# Depletion radius of a partially depleted doped wire

## Statement

In the depletion approximation, a doped semiconductor wire that is depleted from its surface consists of a neutral core and a charged shell. The radius of the core, called the depletion radius $r_d$, is fixed by the wire radius, the doping, the permittivity and the band bending at the surface.

### Premises and conventions

SI units are used, $q>0$ is the elementary charge, and $r$ is the distance from the axis of the wire.

1. **Geometry.** The wire is an infinitely long circular cylinder of radius $R$. The problem is static, and the charge density and the potential depend on $r$ alone. The charge that compensates the wire's charge lies on the surface or outside it, with the same symmetry.
2. **Medium.** The semiconductor is a linear, isotropic dielectric of uniform permittivity $\varepsilon_s=\varepsilon_r\varepsilon_0$. It contains fully ionised donors, treated as a continuous charge of uniform number density $N$.
3. **Depletion approximation.** In the core, $0\le r<r_d$, electrons of density $N$ cancel the donor charge, so the charge density is $\rho=0$. In the shell, $r_d<r<R$, there are neither electrons nor holes, so $\rho=qN$. The boundary between the two regions is abrupt and carries no sheet charge.
4. **Band bending.** The electrostatic potential $\phi$ is zero on the axis, and the band edges follow it rigidly: the conduction band edge is $E_c(r)=E_c(0)-q\phi(r)$. The band bending, expressed as a voltage, is $\psi(r)=-\phi(r)$, so that it is positive where the bands lie higher than on the axis. Its value at the surface is $\psi_s=\psi(R)$.

### Result

Under these premises, depletion from the surface inward to the radius $r_d$ corresponds to the surface band bending

$$
\psi_s=\frac{qN}{4\varepsilon_s}\left[R^2-r_d^2-2r_d^2\ln\frac{R}{r_d}\right]. \tag{1}
$$

The wire becomes fully depleted, $r_d=0$, when $\psi_s$ reaches

$$
\psi_{\mathrm{fd}}=\frac{qNR^2}{4\varepsilon_s}. \tag{2}
$$

To each bending in the range $0\le\psi_s<\psi_{\mathrm{fd}}$ belongs a unique depletion radius,

$$
r_d=R\exp\left\{\frac12\left[1+W_{-1}\!\left(\frac{v-1}{e}\right)\right]\right\},\qquad v=\frac{\psi_s}{\psi_{\mathrm{fd}}}. \tag{3}
$$

Here $e$ is the base of natural logarithms. The function $W_{-1}$ is the lower real branch of the Lambert function: for $-1/e\le z<0$, $W_{-1}(z)$ is the solution $w\le-1$ of $we^{w}=z$.

## Proof

### Step 1. Gauss's law for the cylinder

By premise 1 the electric field is radial. Its outward component is

$$
\mathcal{E}(r)=-\frac{d\phi}{dr}=\frac{d\psi}{dr}.
$$

Apply Gauss's law to a coaxial cylinder of radius $r<R$ and length $L$. A radial field has no flux through the end faces, and on the curved face, of area $2\pi rL$, it has a constant magnitude. Equating the flux of $\varepsilon_s\mathcal{E}$ to the enclosed charge gives

$$
2\pi rL\,\varepsilon_s\mathcal{E}(r)=L\int_0^r\rho(s)\,2\pi s\,ds,
$$

and therefore

$$
\mathcal{E}(r)=\frac{1}{\varepsilon_s r}\int_0^r\rho(s)\,s\,ds. \tag{4}
$$

Charges on the surface or outside the wire are not enclosed and do not appear in (4). The relation between $\psi_s$ and $r_d$ is thus the same whether the compensating charge sits in surface states or on a coaxial gate.

### Step 2. Field in the core and in the shell

For $r<r_d$ the integrand of (4) vanishes by premise 3. The field is zero throughout the core, and $\psi$ keeps the value zero that it has on the axis. With no sheet charge at $r_d$, the field is continuous there, as is the potential, so

$$
\mathcal{E}(r_d)=0,\qquad \psi(r_d)=0. \tag{5}
$$

For $r_d<r<R$ the integral in (4) receives its contribution from the interval between $r_d$ and $r$, where $\rho=qN$:

$$
\mathcal{E}(r)=\frac{qN}{\varepsilon_s r}\int_{r_d}^{r}s\,ds=\frac{qN}{2\varepsilon_s}\left(r-\frac{r_d^2}{r}\right). \tag{6}
$$

The first term is the field of donors that fill the whole cylinder of radius $r$. The second is the field of the core electrons, which act outside the core as a line charge $-\pi qNr_d^2$ per unit length. Since $r>r_d$, the sum is positive: the field points outward and the bands rise toward the surface.

### Step 3. Band bending

Integrate $d\psi/dr=\mathcal{E}$ outward from $r_d$, starting from the value given in (5):

$$
\psi(r)=\frac{qN}{2\varepsilon_s}\int_{r_d}^{r}\left(s-\frac{r_d^2}{s}\right)ds
=\frac{qN}{2\varepsilon_s}\left[\frac{r^2-r_d^2}{2}-r_d^2\ln\frac{r}{r_d}\right].
$$

Taking a factor $1/2$ out of the bracket gives the band profile in the shell,

$$
\psi(r)=\frac{qN}{4\varepsilon_s}\left[r^2-r_d^2-2r_d^2\ln\frac{r}{r_d}\right],\qquad r_d\le r\le R. \tag{7}
$$

This profile satisfies both conditions (5) and Poisson's equation, which in terms of $\psi=-\phi$ reads

$$
\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qN}{\varepsilon_s}.
$$

Setting $r=R$ in (7) proves (1).

### Step 4. Full depletion

To take the limit $r_d\to0$ in (1), put $y=\ln(R/r_d)$. Then

$$
r_d^2\ln\frac{R}{r_d}=R^2\,y\,e^{-2y},
$$

which tends to zero as $y\to\infty$. The term $r_d^2$ vanishes as well, and the bracket in (1) tends to $R^2$.

The limit agrees with the solution for a wire that has no core. With $\rho=qN$ over the whole cross-section, (4) gives $\mathcal{E}=qNr/(2\varepsilon_s)$, and integration from the axis gives $\psi=qNr^2/(4\varepsilon_s)$. At $r=R$ this is $\psi_{\mathrm{fd}}$, which proves (2).

### Step 5. Existence and uniqueness of the depletion radius

Differentiate (1) with respect to $r_d$ at fixed $R$ and $N$. The logarithmic term contributes two pieces by the product rule:

$$
\frac{d\psi_s}{dr_d}=\frac{qN}{4\varepsilon_s}\left[-2r_d-4r_d\ln\frac{R}{r_d}+2r_d\right]
=-\frac{qN}{\varepsilon_s}\,r_d\ln\frac{R}{r_d}. \tag{8}
$$

The derivative is negative for $0<r_d<R$. As $r_d$ shrinks from $R$ to zero, $\psi_s$ therefore rises continuously and strictly, from zero to $\psi_{\mathrm{fd}}$. By the intermediate value theorem it takes each value in between, and by strict monotonicity it takes each value once.

It also follows that (1) has no solution for $\psi_s>\psi_{\mathrm{fd}}$. Under premises 1–4, $\psi_{\mathrm{fd}}$ is the largest bending between axis and surface that the donor charge can support.

### Step 6. Solution for the depletion radius

Let $u=r_d^2/R^2$ be the neutral fraction of the cross-section. Then $2\ln(R/r_d)=-\ln u$, and division of (1) by (2) gives

$$
v=1-u+u\ln u. \tag{9}
$$

The doping, the radius and the permittivity enter (9) through $v$ alone, so wires with equal $v$ have equal $r_d/R$.

Rewrite (9) as $u(\ln u-1)=v-1$ and substitute $w=\ln u-1$, that is, $u=e^{1+w}$. The equation becomes

$$
w\,e^{w}=\frac{v-1}{e}. \tag{10}
$$

For $0\le v<1$ the right side lies in the interval $[-1/e,\,0)$. The core must lie inside the wire, so $u\le1$ and hence $w\le-1$. This condition selects the branch $W_{-1}$. The other real solution, which for $0<v<1$ has $w>-1$, would give $r_d>R$ and is rejected. Finally,

$$
r_d=R\sqrt{u}=R\,e^{(1+w)/2},
$$

which proves (3).

### Step 7. Acceptor doping

If the wire contains ionised acceptors of density $N$ and the core is neutralised by holes, the shell has $\rho=-qN$. Equation (4) is linear in $\rho$, so the field and the potential change sign and the bands bend downward. Equations (1)–(3) hold unchanged when $\psi_s$ is read as the magnitude of that downward bending.

## Consequences

### Charge, surface field and capacitance

For the donor-doped wire, the depletion charge per unit length is $qN$ times the area of the shell. The field just inside the surface follows from (6):

$$
Q=\pi qN\left(R^2-r_d^2\right),\qquad \mathcal{E}_s=\frac{qN\left(R^2-r_d^2\right)}{2\varepsilon_sR}=\frac{Q}{2\pi\varepsilon_sR}. \tag{11}
$$

Define the depletion capacitance per unit length as $C_d=dQ/d\psi_s$. Since $dQ/dr_d=-2\pi qNr_d$, division by (8) gives, for $0<r_d<R$,

$$
C_d=\frac{2\pi\varepsilon_s}{\ln(R/r_d)}. \tag{12}
$$

It falls as the core shrinks and tends to zero at full depletion.

The number of electrons per unit length that remain in the core is

$$
n_L=\pi Nr_d^2=\pi NR^2u. \tag{13}
$$

By (9), $u=(1-v)/(1-\ln u)$, and the denominator exceeds 1 for $0<u<1$. Hence $u<1-v$: a bending equal to a fraction $v$ of $\psi_{\mathrm{fd}}$ removes more than the fraction $v$ of the electrons.

### Comparison with a planar surface

Below a plane surface with the same $N$ and $\varepsilon_s$, Gauss's law gives a field that rises linearly from zero at the depletion edge to $qNd_p/\varepsilon_s$ at the surface, where $d_p$ is the depletion depth. Its integral over that depth is $\psi_s=qNd_p^2/(2\varepsilon_s)$, so

$$
d_p=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}}. \tag{14}
$$

For the wire, write the shell thickness as $d=R-r_d$ and put $\delta=d/R$. With $r_d=R(1-\delta)$, equation (8) and the power series of the logarithm give, for $0\le\delta<1$,

$$
\frac{d\psi_s}{d\delta}=-\frac{qNR^2}{\varepsilon_s}(1-\delta)\ln(1-\delta)
=\frac{qNR^2}{\varepsilon_s}\left[\delta-\sum_{n=2}^{\infty}\frac{\delta^n}{(n-1)n}\right].
$$

A power series may be integrated term by term inside its interval of convergence. With $\psi_s=0$ at $\delta=0$, the result is

$$
\psi_s=\frac{qNd^2}{2\varepsilon_s}\,g(\delta),\qquad
g(\delta)=1-\sum_{n=2}^{\infty}\frac{2\,\delta^{\,n-1}}{(n-1)n(n+1)}
=1-\frac{\delta}{3}-\frac{\delta^2}{12}-\cdots. \tag{15}
$$

Each term of the sum is positive and grows with $\delta$, so $g$ decreases from $g(0)=1$. At $\delta=1$ the sum telescopes, because

$$
\frac{2}{(n-1)n(n+1)}=\frac{1}{(n-1)n}-\frac{1}{n(n+1)},
$$

and its value is $1/2$. Thus $g(1)=1/2$, in agreement with (2). Equating the bending in (14) and (15) gives, for $0<\psi_s\le\psi_{\mathrm{fd}}$,

$$
\frac{d}{d_p}=\frac{1}{\sqrt{g(\delta)}},\qquad 1<\frac{d}{d_p}\le\sqrt2. \tag{16}
$$

At equal band bending the wire is depleted more deeply than the planar solid. The ratio tends to 1 for a thin shell and reaches $\sqrt2$ at full depletion.

### Critical radius

A neutral core requires $\psi_s<\psi_{\mathrm{fd}}$. At a prescribed bending and doping, (2) turns this into a condition on the radius:

$$
R>R_c=\sqrt{\frac{4\varepsilon_s\psi_s}{qN}}=\sqrt2\,d_p. \tag{17}
$$

## Numerical illustration: a germanium wire

Take a germanium wire of radius 40 nm with a donor density of 10¹⁸ cm⁻³, described by premises 1–4. The static dielectric constant is $\varepsilon_r$ = 16.2, a compiled value for 300 K (Ioffe Institute). Equation (2) gives the full-depletion bending

$\psi_{\mathrm{fd}}$ = 0.447 V.

Let the surface band bending have the assumed value $\psi_s$ = 0.25 V. The figures that follow rest on this assumption and are those of the model wire.

The reduced bending is $v$ = 0.560. It is less than 1, so the wire is partially depleted. The right side of (10) is −0.162, and the solution on the lower branch is $w$ = −2.877. Equation (3) then gives the depletion radius

$r_d$ = 15.7 nm.

The other quantities follow from this radius.

| Quantity | Formula | Value |
|---|---|---|
| Shell thickness $d$ | $R-r_d$ | 24.3 nm |
| Neutral fraction $u$ | $r_d^2/R^2$ | 0.153 |
| Depletion charge per length $Q$ | (11) | 6.82 × 10⁻¹⁰ C/m |
| Surface field $\mathcal{E}_s$ | (11) | 1.89 × 10⁵ V/cm |
| Depletion capacitance per length $C_d$ | (12) | 9.61 × 10⁻¹⁰ F/m |
| Core electrons per length $n_L$ | (13) | 0.770 nm⁻¹ |
| Planar depletion depth $d_p$ | (14) | 21.2 nm |
| Critical radius $R_c$ | (17) | 29.9 nm |

A bending of 56.0 % of $\psi_{\mathrm{fd}}$ removes 84.7 % of the electrons. The shell is 1.15 times as thick as the planar depletion layer, within the bounds (16). Subtracting the planar depth from $R$ would give a core radius of 18.8 nm in place of 15.7 nm, and would overstate the number of electrons in the core by a factor of 1.45.

The plot below follows the depletion radius $r_d$ and the planar estimate $R-d_p$ as the bending rises to $\psi_{\mathrm{fd}}$, at fixed $R$ = 40 nm, $N$ = 10¹⁸ cm⁻³ and $\varepsilon_r$ = 16.2. The two curves nearly coincide while the shell is thin and separate as it thickens. At $\psi_{\mathrm{fd}}$ = 0.447 V the core of the wire vanishes, whereas the planar estimate still leaves a radius of $R(1-1/\sqrt2)$ = 11.7 nm.

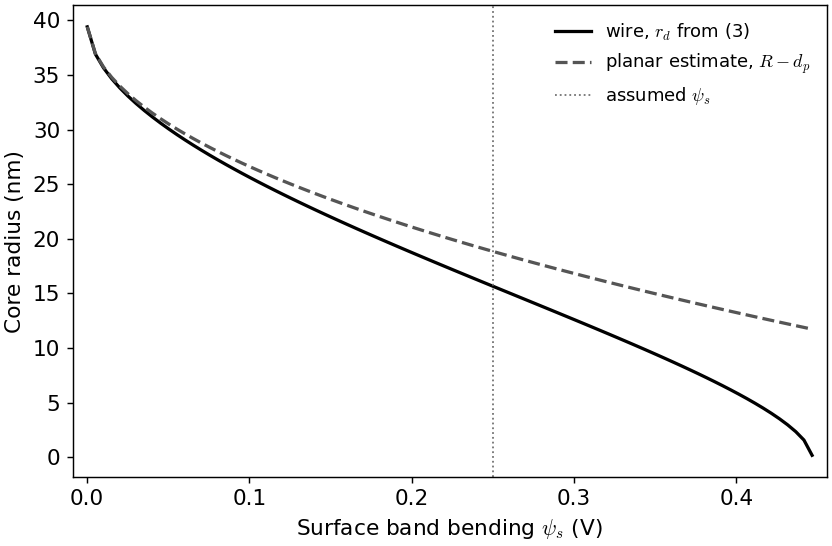

